How much detail a bilayer model needs depends on the film thickness. Take a polysilicon substrate of thickness $h_s=2.0~\mu$m under a film of thickness $h_f$ and misfit strain $\epsilon$. For uniform linear elastic layers of equal modulus, bending equally in both directions, the curvature is $\kappa=6\epsilon h_fh_s/(h_f+h_s)^3$. The figure shows how far four changes to this model move $\kappa$, without their signs.

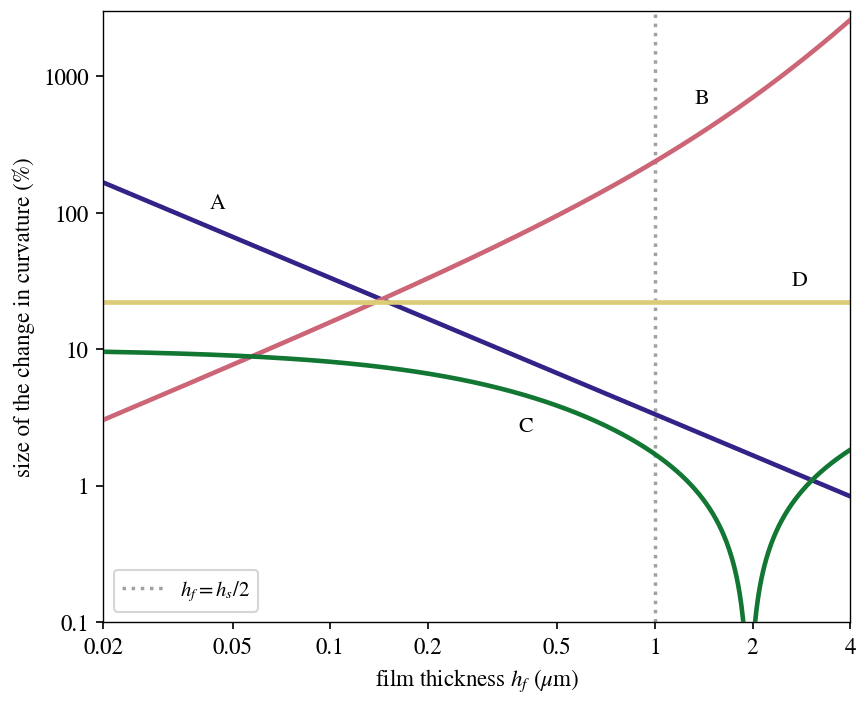

Curve B is Stoney's approximation, which omits the stiffness added by the film. Curve A gives the substrate a strain gradient, with the elastic strain rising by $0.1\epsilon$ from bottom to top. C makes the film 10% stiffer. D suppresses the cross curvature completely, as in a wide sheet rolled into a cylinder; this multiplies $\kappa$ by $1+\nu$, with Poisson's ratio $\nu=0.22$.

On the dotted line, where $\kappa$ is greatest, A and C are corrections of a few per cent, while B makes the answer useless. Towards thin films, A and B exchange roles. The gradient's bending moment is fixed while the film's shrinks with $h_f$, so A follows $h_s/(60h_f)$. Where it passes 100%, the gradient bends the plate as strongly as the film does.

For thin films B is roughly $3h_f/h_s$. Equating the two estimates gives $h_f\approx h_s/\sqrt{180}\approx0.15~\mu$m, close to the drawn crossing, just above D. Both changes raise $\kappa$, so there Stoney's formula, ignorant of the gradient, gives the right curvature by cancellation. Reverse the gradient and the same formula is too high by a factor of about $1.23/0.77\approx1.6$.

C never exceeds 10%, and its plunge marks a change of sign. Find its thickness and compare it with $h_s$. For equal layers, exchanging the two moduli only turns the plate over, so a small modulus mismatch has no first-order effect on the size of $\kappa$. Near that thickness, effort spent on measuring the modulus ratio buys almost nothing.